Dear colleague,

When trichloroethane is burned in your oxygen stream, part of the hydrogen chloride it releases turns into water, and water also oxidises silicon. Below I derive how much this water changes the parabolic constant to first order in the chlorine addition. For HCl fed directly the result is

$$\frac{B}{B_{\rm dry}}=1+h\left(\frac{a w}{2}-1\right)+O(h^2),$$

and for trichloroethane the $-1$ becomes $-5/3$, because its carbon leaves as carbon dioxide and dilutes the oxygen further.

## Conventions

- $h$ is the number of moles of HCl delivered per mole of feed gas. For a direct HCl feed it is the mole fraction of HCl. For trichloroethane, $\mathrm{C_2H_3Cl_3}$, it is three times the mole fraction of the organic vapour, since each molecule carries three H and three Cl.
- $a$ is the fraction of that HCl converted by the Deacon reaction before the gas reaches the wafer.
- $p$ is the total pressure, the same in every run compared, and so is the temperature.
- $B_{\rm dry}$ is the parabolic constant in pure oxygen at pressure $p$, $B_{\rm steam}$ the one in pure steam at pressure $p$, and $w=B_{\rm steam}/B_{\rm dry}$.
- $x$ is the oxide thickness and $t$ the time. The parabolic constant is defined by $B=\lim_{x\to\infty}2x\,dx/dt$.

The subscripts O and W stand for molecular oxygen and water.

## Premises

1. **Gas.** The gas is ideal, uniform over the wafer, and replenished fast enough that oxidation does not change its composition. Trichloroethane burns completely to $\mathrm{CO_2}$ and HCl.
2. **Dissolution.** Each oxidant dissolves as a molecule in proportion to its partial pressure, $C_i^*=s_i p_i$, and the oxide surface is in equilibrium with the gas.
3. **Transport.** Each oxidant crosses the oxide by steady diffusion with a constant diffusivity $D_i$ and reacts at the silicon interface at a rate $k_iC_i$ per unit area.
4. **Independence.** Neither oxidant changes the solubility, diffusivity or interface rate constant of the other. The hydrogen released by the water reaction has no effect.
5. **Inert companions.** HCl, $\mathrm{Cl_2}$ and $\mathrm{CO_2}$ neither oxidise nor etch silicon, and they leave $s_i$, $D_i$ and $k_i$ unchanged.

Premise 5 is the one that a genuine chlorine effect on growth would violate. I keep it separate for that reason.

## Step 1: two oxidants, one film

Let $C_i$ be the concentration of oxidant $i$ at the silicon interface. In steady state the diffusive flux equals the reaction rate:

$$F_i=\frac{D_i(C_i^*-C_i)}{x}=k_iC_i .$$

The second equality gives $C_i=C_i^*/(1+k_ix/D_i)$, and therefore

$$F_i=\frac{D_iC_i^*}{x+D_i/k_i}.$$

The two overall reactions at the interface are

$$\mathrm{Si+O_2\to SiO_2},\qquad \mathrm{Si+2H_2O\to SiO_2+2H_2}.$$

Let $n$ be the number of $\mathrm{SiO_2}$ units per volume of oxide. A volume of oxide then takes up $N_{\rm O}=n$ oxygen molecules per unit volume if grown by oxygen, and $N_{\rm W}=2n$ water molecules per unit volume if grown by water. By premise 4 the two contributions add:

$$\frac{dx}{dt}=\frac{F_{\rm O}}{N_{\rm O}}+\frac{F_{\rm W}}{N_{\rm W}}
=\frac{B_{\rm O}}{2x+A_{\rm O}}+\frac{B_{\rm W}}{2x+A_{\rm W}},$$

with

$$B_i=\frac{2D_is_ip_i}{N_i},\qquad A_i=\frac{2D_i}{k_i}.$$

Multiply by $2x$ and let $x$ grow. Each factor $2x/(2x+A_i)$ tends to 1, so

$$B=B_{\rm O}+B_{\rm W}.$$

This limit is reached in a long run. The growth rate is at least $B_{\rm O}/(2x+A_{\rm O})$, and growth at that rate alone already makes $x$ unbounded. Since $d(x^2)/dt=2x\,dx/dt$ tends to $B$, its time average does too, so $x^2/t\to B$.

Each $B_i$ is proportional to its own partial pressure. Let $y_i=p_i/p$ be the mole fraction. Pure oxygen has $y_{\rm O}=1$ and pure steam has $y_{\rm W}=1$, which gives $B_{\rm O}=y_{\rm O}B_{\rm dry}$ and $B_{\rm W}=y_{\rm W}B_{\rm steam}$. Hence

$$\frac{B}{B_{\rm dry}}=y_{\rm O}+w\,y_{\rm W},\qquad
w=\frac{D_{\rm W}s_{\rm W}}{2D_{\rm O}s_{\rm O}} .$$

The factor 2 in the denominator of $w$ comes from the two water molecules needed per $\mathrm{SiO_2}$. It is already contained in the ratio of the two parabolic constants and must not be applied again. The pressure has cancelled from $w$.

## Step 2: what the gas contains

Take one mole of feed.

**Direct HCl.** The feed holds $h$ moles of HCl and $1-h$ moles of oxygen.

**Trichloroethane.** The feed holds $h/3$ moles of the organic vapour and $1-h/3$ moles of oxygen. Combustion follows

$$\mathrm{C_2H_3Cl_3+2O_2\to 2CO_2+3HCl}.$$

It consumes $2h/3$ moles of oxygen, which leaves $1-h/3-2h/3=1-h$. It produces $h$ moles of HCl and $2h/3$ moles of $\mathrm{CO_2}$.

Both feeds thus arrive at the same amounts of oxygen and HCl. They differ in the carbon dioxide, which I write as $gh$ moles, with $g=0$ for direct HCl and $g=2/3$ for trichloroethane.

The Deacon reaction is

$$\mathrm{4HCl+O_2\rightleftharpoons 2H_2O+2Cl_2}.$$

Converting $ah$ moles of HCl consumes $ah/4$ moles of oxygen and forms $ah/2$ moles each of water and chlorine. The amounts are then:

| Species | Before Deacon conversion | After Deacon conversion |
|---|---|---|
| $\mathrm{O_2}$ | $1-h$ | $1-h-ah/4$ |
| HCl | $h$ | $(1-a)h$ |
| $\mathrm{H_2O}$ | 0 | $ah/2$ |
| $\mathrm{Cl_2}$ | 0 | $ah/2$ |
| $\mathrm{CO_2}$ | $gh$ | $gh$ |
| Total | $1+gh$ | $1+gh-ah/4$ |

The total falls by $ah/4$ because five molecules become four. Dividing by the total gives the mole fractions

$$y_{\rm O}=\frac{1-h-ah/4}{1+gh-ah/4},\qquad
y_{\rm W}=\frac{ah/2}{1+gh-ah/4}.$$

To first order in $h$,

$$y_{\rm O}=1-h-\frac{ah}{4}-gh+\frac{ah}{4}=1-(1+g)h,\qquad y_{\rm W}=\frac{ah}{2}.$$

The oxygen consumed by the Deacon reaction has dropped out of $y_{\rm O}$. At fixed total pressure the gas contracts by the same number of moles as the oxygen loses, and at this order the two changes cancel.

## Step 3: the parabolic constant

Insert the mole fractions into the result of Step 1:

$$\frac{B}{B_{\rm dry}}=\frac{1-h-ah/4+wah/2}{1+gh-ah/4}.$$

Subtract 1. The numerator of the difference is

$$-h-\frac{ah}{4}+\frac{wah}{2}-gh+\frac{ah}{4}=h\left(\frac{aw}{2}-1-g\right),$$

so that

$$\frac{B}{B_{\rm dry}}=1+\frac{h\,S}{1+(g-a/4)h},\qquad S=\frac{aw}{2}-1-g .$$

This closed form follows from the premises without expansion. Its first-order part is the result:

$$\boxed{\frac{B}{B_{\rm dry}}=1+h\left(\frac{aw}{2}-1-g\right)+O(h^2)}$$

For direct HCl the bracket is $aw/2-1$. For trichloroethane it is $aw/2-5/3$.

The three terms have separate origins. The term $aw/2$ is growth by water: half a water molecule per converted HCl, weighted by $w$. The term $-1$ is the oxygen displaced by HCl and its products. The term $-g$ is dilution by carbon dioxide.

The sign of $S$ decides whether the addition speeds up or slows down parabolic growth. It changes at

$$a_{\rm c}=\frac{2(1+g)}{w}.$$

At this conversion the closed form equals 1 for every $h$ for which the oxygen amount is positive, since $S$ multiplies the whole change. If $w<2(1+g)$, then $a_{\rm c}>1$, and within the premises no conversion gives a net increase.

## Step 4: may $a$ be held fixed while $h$ is small?

The expansion treated $a$ as a constant. It stays valid if $a=a_0+O(h)$, because replacing $a$ by $a_0$ in $hS$ then changes the result at order $h^2$. Deacon equilibrium meets this condition, as follows.

With the equilibrium constant in partial pressures,

$$K=\frac{p_{\rm H_2O}^2\,p_{\rm Cl_2}^2}{p_{\rm HCl}^4\,p_{\rm O_2}},$$

the amounts in the table give

$$Kp=\left[\frac{a}{2(1-a)}\right]^4\frac{1+gh-ah/4}{1-h-ah/4}.$$

The four powers of $h$ above the line cancel the four below it. The last fraction is $1+O(h)$, and the bracket rises with $a$ with a non-zero slope for $0<a<1$. Therefore $a=a_0+O(h)$, with

$$a_0=\frac{2\kappa}{1+2\kappa},\qquad \kappa=(Kp)^{1/4}.$$

This limit does not depend on $g$. At equal temperature and pressure, direct HCl and trichloroethane have the same equilibrium conversion as $h\to0$. Raising the pressure at fixed temperature raises $\kappa$ and hence $a_0$, so the relative water contribution $a_0w/2$ grows with pressure even though $w$ does not.

If your gas does not reach equilibrium, $a$ has to be the conversion at the wafer. The boxed result still holds, provided that this conversion also has the form $a_0+O(h)$.

## Step 5: extracting $B$ from a finite film

The definition of $B$ refers to thick oxide, while your films have a finite thickness. In a dry run $dt/dx=(2x+A_{\rm O})/B_{\rm dry}$. A plot of $dt/dx$ against $2x$ is then a straight line of slope $1/B_{\rm dry}$ at every thickness.

With a little water present, the same plot defines a local constant $B_{\rm loc}$ as the inverse of its slope. Expand the inverse growth rate to first order in $B_{\rm W}$:

$$\frac{dt}{dx}=\frac{2x+A_{\rm O}}{B_{\rm O}}-\frac{B_{\rm W}}{B_{\rm O}^2}\,\frac{(2x+A_{\rm O})^2}{2x+A_{\rm W}}.$$

Write $z=2x+A_{\rm W}$ and $\delta=A_{\rm O}-A_{\rm W}$. The last fraction becomes $(z+\delta)^2/z=z+2\delta+\delta^2/z$, and its derivative with respect to $2x$ is $1-\delta^2/z^2$. Inverting the slope to the same order gives

$$B_{\rm loc}=B_{\rm O}+B_{\rm W}\left[1-\frac{(A_{\rm O}-A_{\rm W})^2}{(2x+A_{\rm W})^2}\right].$$

The bracket reduces the apparent water contribution when $A_{\rm O}$ and $A_{\rm W}$ differ. It tends to 1 for $2x\gg|A_{\rm O}-A_{\rm W}|$, and this is the thickness condition for comparing your fitted constant with the boxed result. If $A_{\rm O}=A_{\rm W}$, the condition disappears.

## Step 6: what an excess tells you

Suppose you measure a ratio $R=B_{\rm obs}/B_{\rm dry}$ that exceeds the closed-form prediction. The difference collects everything the calculation leaves out or gets wrong: errors in $R$, $h$, $a$ and $w$, and any failure of premises 1 to 5. It can be assigned to other effects of chlorine when $h$, $a$ and $w$ are known independently, the combined error of the reading and the prediction is smaller than the difference, and the premises other than the inertness of HCl and $\mathrm{Cl_2}$ hold.

The conversion deserves the first check. Setting the closed form equal to $R$ and multiplying out gives

$$R\left(1+gh-\frac{ah}{4}\right)=1-h-\frac{ah}{4}+\frac{wah}{2}.$$

Collecting the terms in $a$ yields the conversion that would explain the reading by water alone:

$$a_R=\frac{R-1+h(1+gR)}{h\left[w/2+(R-1)/4\right]}.$$

If $a_R$ lies between 0 and 1, the growth data by themselves cannot separate more water from another chlorine effect.

There is also an upper bound on what Deacon water can do. Differentiating the closed form gives

$$\frac{\partial}{\partial a}\frac{B}{B_{\rm dry}}=\frac{h\left[2w(1+gh)-(1+g)h\right]}{4(1+gh-ah/4)^2}.$$

For $w\ge 1/2$ and $0<h<1$ the bracket is at least $1+gh-(1+g)h=1-h$, which is positive. The ratio therefore rises with $a$, and its largest value is the one at $a=1$:

$$R_{\max}=1+\frac{h(w/2-1-g)}{1+(g-1/4)h}.$$

A reading above $R_{\max}$ cannot be explained by Deacon water within these premises, whatever the conversion.

## Illustration: trichloroethane at 1000 °C

Take $h$ = 1 percent HCl-equivalent from trichloroethane, for which $g=2/3$. The organic vapour itself makes up 0.333 percent of the feed. The temperature enters through $a$ and $w$, for which I use a model system with an assumed conversion $a$ = 0.4 and an assumed ratio $w$ = 25. The numbers below belong to this model.

The first-order contributions to $B/B_{\rm dry}-1$ are:

| Contribution | Formula | Percent |
|---|---|---|
| Growth by water | $haw/2$ | 5.00 |
| Oxygen displaced by HCl and its products | $-h$ | −1.00 |
| Dilution by $\mathrm{CO_2}$ | $-2h/3$ | −0.667 |
| Sum | $h(aw/2-5/3)$ | 3.33 |

The first-order result is thus $B/B_{\rm dry}$ = 1.0333, and the closed form gives 1.0331. Direct HCl at the same $h$, $a$ and $w$ would give 1.0400 to first order; the difference from trichloroethane is the carbon dioxide term. The conversion at which the net effect vanishes is $a_{\rm c}$ = 0.133, below the assumed one, so the model predicts faster growth.

In the long-time limit the thickness at equal time scales as $\sqrt{B}$. The film is then thicker than the dry one by 1.64 percent.

Now let a made-up reading be $R$ = 1.10. It exceeds the closed-form prediction by 6.69 percent of $B_{\rm dry}$, which could be taken for a separate chlorine effect. Yet the conversion that explains it by water alone is $a_R$ = 0.937, which is below 1, and the bound is $R_{\max}$ = 1.108, which is above the reading. With this reading you would need an independent measurement of the water or HCl content at the wafer before assigning the excess to chlorine.

The plot below shows the closed form against the conversion $a$ for both feeds, with $h$ = 1 percent and $w$ = 25 held fixed. The trichloroethane curve crosses the dry value at $a_{\rm c}$ = 0.133 and meets the reading only at $a_R$ = 0.937. The curve for direct HCl lies slightly higher throughout, because no carbon dioxide dilutes the gas.

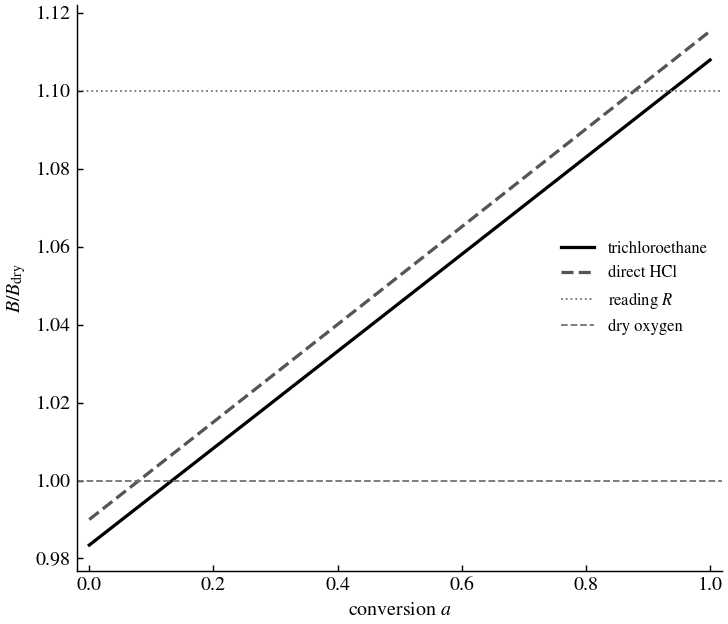

